# Exchange rate between bake temperature and gel dose

**Result.** For low activation, fixed bake time $t$ and a first-order Arrhenius condensation step, the gel dose $D_g$ obeys

$$\frac{d\ln D_g}{dT}=-\frac{E}{RT^2}\,\frac{kt}{e^{kt}-1}.$$

The derivative is taken at constant condensed fraction. Its negative sign means that a hotter bake lowers the gel dose.

## 1. Premises and conventions

The system is a model hafnium-oxo film: metal-oxo clusters carrying ligand sites. Exposure activates sites; the bake turns activated sites into condensed links between clusters.

Symbols:

- $D$: incident dose, energy per area.
- $p$: activated fraction, the activated sites at the start of the bake divided by all sites.
- $c$: condensed fraction, the condensed sites divided by all sites.
- $T$: absolute bake temperature; $t$: bake time.
- $k$: rate constant of condensation; $E>0$: molar activation energy; $R$: molar gas constant.
- $u=kt$: dimensionless bake progress. "Kinetically limited" here means $u<1$.

Premises:

1. **Low activation.** $p=D/D_0$, with $D_0$ a constant dose, uniform through the film. Section 6 replaces this premise by a saturating law.
2. **First-order condensation.** Each activated, uncondensed site condenses with probability $k\,d\tau$ in a time $d\tau$. Unactivated sites do not condense, and condensed links do not reopen.
3. **Isothermal bake.** The film is at $T$ for the time $t$ and does not react before or after.
4. **Arrhenius law.** $k=A\,e^{-E/(RT)}$, with $A$ and $E$ independent of $T$.
5. **Fixed gel point.** The film gels when $c$ reaches a value $c_g$ that is independent of $D$, $T$ and $t$.

The gel dose $D_g$ is the dose for which $c=c_g$ at the end of the bake.

## 2. Condensed fraction after the bake

At time $\tau$ into the bake, the fraction still able to condense is $p-c$. Premise 2 gives

$$\frac{dc}{d\tau}=k\,(p-c),\qquad c(0)=0.$$

By premise 3, $k$ is constant during the bake. Multiply by $e^{k\tau}$ and collect terms:

$$\frac{d}{d\tau}\left(c\,e^{k\tau}\right)=k\,p\,e^{k\tau}.$$

Integrate from $0$ to $t$:

$$c\,e^{kt}=p\left(e^{kt}-1\right)\quad\Rightarrow\quad c=p\left(1-e^{-kt}\right).$$

Insert premise 1:

$$c=\frac{D}{D_0}\left(1-e^{-kt}\right).$$

The condensed fraction is the product of a dose factor and a bake factor. A loss in one can be repaid by a gain in the other.

## 3. The exchange rate

Set $c=c_g$ and solve for the dose:

$$D_g=\frac{c_g D_0}{1-e^{-u}},\qquad u=kt.$$

Take the logarithm:

$$\ln D_g=\ln(c_g D_0)-\ln\left(1-e^{-u}\right).$$

The first term does not depend on $T$, by premises 1 and 5. Differentiate the second with respect to $u$:

$$\frac{d\ln D_g}{du}=-\frac{e^{-u}}{1-e^{-u}}=-\frac{1}{e^{u}-1}.$$

The last step multiplies numerator and denominator by $e^{u}$.

Next, the temperature dependence of $u$ at fixed $t$. From premise 4,

$$\ln u=\ln(At)-\frac{E}{RT}\quad\Rightarrow\quad\frac{du}{dT}=u\,\frac{E}{RT^2}.$$

The chain rule joins the two derivatives:

$$\frac{d\ln D_g}{dT}=-\frac{E}{RT^2}\,h(u),\qquad h(u)=\frac{u}{e^{u}-1}.$$

This is the stated result. The constants $c_g$ and $D_0$ have dropped out of the relative exchange rate. They return in the absolute one:

$$\frac{dD_g}{dT}=-D_g\,\frac{E}{RT^2}\,h(u).$$

## 4. Meaning and bounds of the bake factor

**Meaning.** The condensation rate at the end of the bake is $k(p-c)=kp\,e^{-u}$. The mean rate over the bake is $c/t=p(1-e^{-u})/t$. Their ratio is

$$\frac{kt\,e^{-u}}{1-e^{-u}}=\frac{u}{e^u-1}=h(u).$$

So $h$ is the final rate divided by the mean rate. When few activated sites have been used up, the two rates are nearly equal and $h$ is near 1. When the activated sites are nearly exhausted, the final rate is small compared with the mean, and extra temperature buys little dose.

**Upper bound.** For $u>0$, $e^u-1>u$, hence $h<1$.

**Lower bound.** Define $g(u)=2u-(2-u)(e^u-1)=u+2+(u-2)e^u$. Then

$$g'(u)=1+(u-1)e^u,\qquad g''(u)=u\,e^u.$$

Since $g(0)=g'(0)=0$ and $g''>0$ for $u>0$, it follows that $g>0$. For $0<u<2$, divide $2u>(2-u)(e^u-1)$ by $2(e^u-1)$:

$$h(u)>1-\frac{u}{2}.$$

For $u\ge 2$ the right side is not positive, while $h>0$, so the bound also holds there.

In a kinetically limited bake, $u<1$, the bounds give $\tfrac12<h<1$. The magnitude of the exchange rate therefore lies between one half of $E/(RT^2)$ and the full value. As $u\to0$,

$$\frac{d\ln D_g}{dT}\to-\frac{E}{RT^2}.$$

As $u\to\infty$ at fixed $T$, $h\to0$: all activated sites condense, and the gel dose tends to $c_gD_0$.

## 5. Two consequences

**Bake time as a third currency.** At fixed $T$, $du/dt=u/t$, so

$$\left(\frac{\partial\ln D_g}{\partial\ln t}\right)_T=-h(u).$$

Now hold the gel dose fixed and vary $T$ and $t$ together. A fixed $D_g$ requires a fixed $u=kt$, so $d\ln t=-d\ln k$:

$$\left(\frac{\partial t}{\partial T}\right)_{D_g}=-t\,\frac{E}{RT^2}.$$

The factor $h$ is absent, because both temperature and time act on the dose through $u$.

**Finite temperature steps.** Integrating the exchange rate from $T_1$ to $T_2$ must return the ratio of the two gel doses:

$$\frac{D_g(T_2)}{D_g(T_1)}=\frac{1-e^{-k_1t}}{1-e^{-k_2t}},\qquad k_i=k(T_i).$$

The series

$$\frac{1}{h(u)}=\frac{e^u-1}{u}=1+\frac{u}{2}+\frac{u^2}{6}+\cdots$$

has positive coefficients, so $h$ falls as $u$ rises. Heating raises $u$ and lowers $1/T^2$. Both factors of the exchange rate thus shrink in magnitude with $T$. For $T_2>T_1$, extrapolating $\ln D_g$ along its tangent at $T_1$ gives a dose that is too low.

## 6. Relaxing the low-activation premise

Let each site be activated independently, with equal probability per unit dose. The unactivated fraction then obeys $d(1-p)/dD=-(1-p)/D_0$, so

$$p=1-e^{-D/D_0}.$$

For $D\ll D_0$ the first term of the expansion is $D/D_0$, which is premise 1.

The bake equation is unchanged. Gelation requires the activated fraction

$$p_g=\frac{c_g}{1-e^{-u}},$$

which must be below 1. The gel dose is now $D_g=-D_0\ln(1-p_g)$. Since $p_g$ has the same dependence on $u$ as the gel dose of Section 3,

$$\frac{dp_g}{dT}=-p_g\,\frac{E}{RT^2}\,h(u).$$

Differentiate $\ln D_g$ through $p_g$:

$$\frac{d\ln D_g}{dT}=\frac{1}{-(1-p_g)\ln(1-p_g)}\,\frac{dp_g}{dT}=-\Phi\,\frac{E}{RT^2}\,h(u),$$

$$\Phi=\frac{p_g}{-(1-p_g)\ln(1-p_g)}.$$

Bounds on $\Phi$ follow from two logarithm inequalities for $0<p_g<1$:

- $-\ln(1-p_g)>p_g$ gives $\Phi<1/(1-p_g)$.
- $\ln y<y-1$ with $y=1/(1-p_g)$ gives $-\ln(1-p_g)<p_g/(1-p_g)$, hence $\Phi>1$.

Therefore $1<\Phi<1/(1-p_g)$, and $\Phi\to1$ as $p_g\to0$. Low activation means $p_g\ll1$ at the gel dose. Saturation makes the relative exchange rate steeper, by the factor $\Phi$.

## 7. Numerical illustration: short bake of a hafnium-oxo film

The film is a model. Its kinetic and exposure parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Bake temperature $T$ | 420 K | given |
| Bake time $t$ | 10 s | given |
| Activation energy $E$ | 100 kJ/mol | assumed |
| Prefactor $A$ | 10¹¹ s⁻¹ | assumed |
| Condensed fraction at gelation $c_g$ | 0.02 | assumed |
| Characteristic dose $D_0$ | 400 mJ/cm² | assumed |

**Bake progress.** The Arrhenius law gives $k$ = 0.0366 s⁻¹, hence $u=kt$ = 0.366. This is below 1, so the bake is kinetically limited.

**Gel dose.** The required activated fraction is $p_g$ = 0.0653, and the low-activation law gives $D_g=D_0p_g$ = 26.1 mJ/cm².

**Exchange rate.** The two factors are

- $E/(RT^2)$ = 0.0682 K⁻¹,
- $h(u)$ = 0.828.

Their product, with the minus sign, is

$d\ln D_g/dT$ = −0.0565 K⁻¹.

In absolute terms, $dD_g/dT$ = −1.47 mJ/cm² per kelvin. At fixed gel dose, the bake time exchanges against temperature at −0.682 s per kelvin.

**Finite step.** Raise the bake temperature to 425 K at the same bake time. The closed formula gives a gel dose of 19.9 mJ/cm². The tangent to $\ln D_g$ at the original temperature gives 19.7 mJ/cm², which is lower, as Section 5 requires.

The gel dose $D_g$ of the low-activation law is plotted on a logarithmic scale against the bake temperature, for a fixed bake time of 10 s and the values of $E$, $A$, $c_g$ and $D_0$ in the table. Towards low temperature it approaches the small-$u$ limit $c_gD_0/u$; beyond $u=1$, at 435 K, it flattens towards the floor $c_gD_0$ = 8 mJ/cm², and further heating saves little dose.

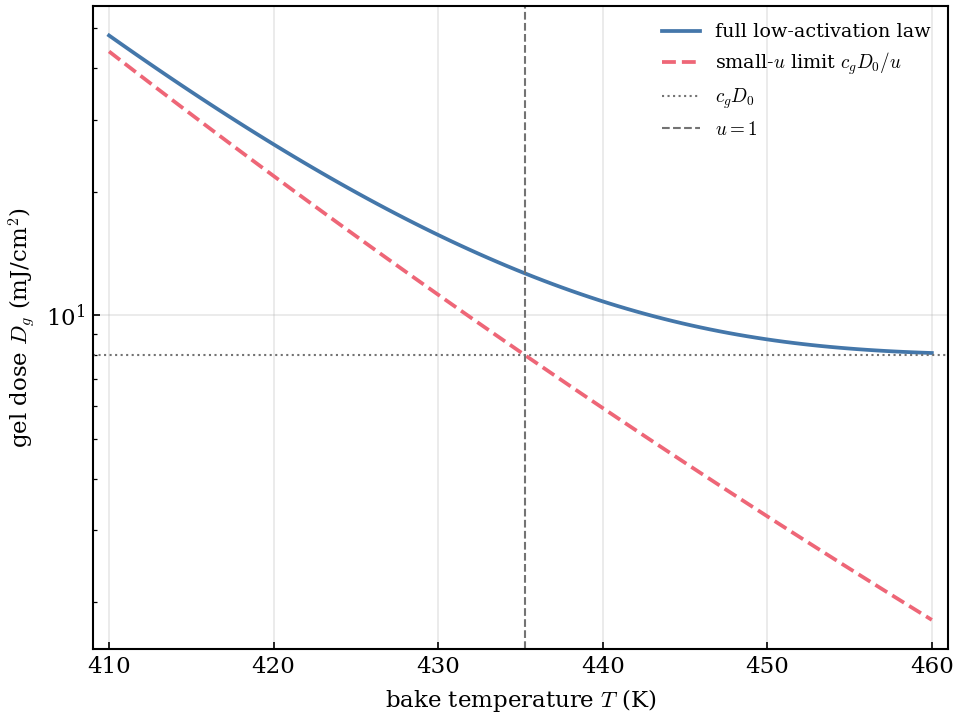

**Saturation.** With the saturating activation law and the same parameters, $\Phi$ = 1.03. The exchange rate becomes −0.0584 K⁻¹ in place of −0.0565 K⁻¹.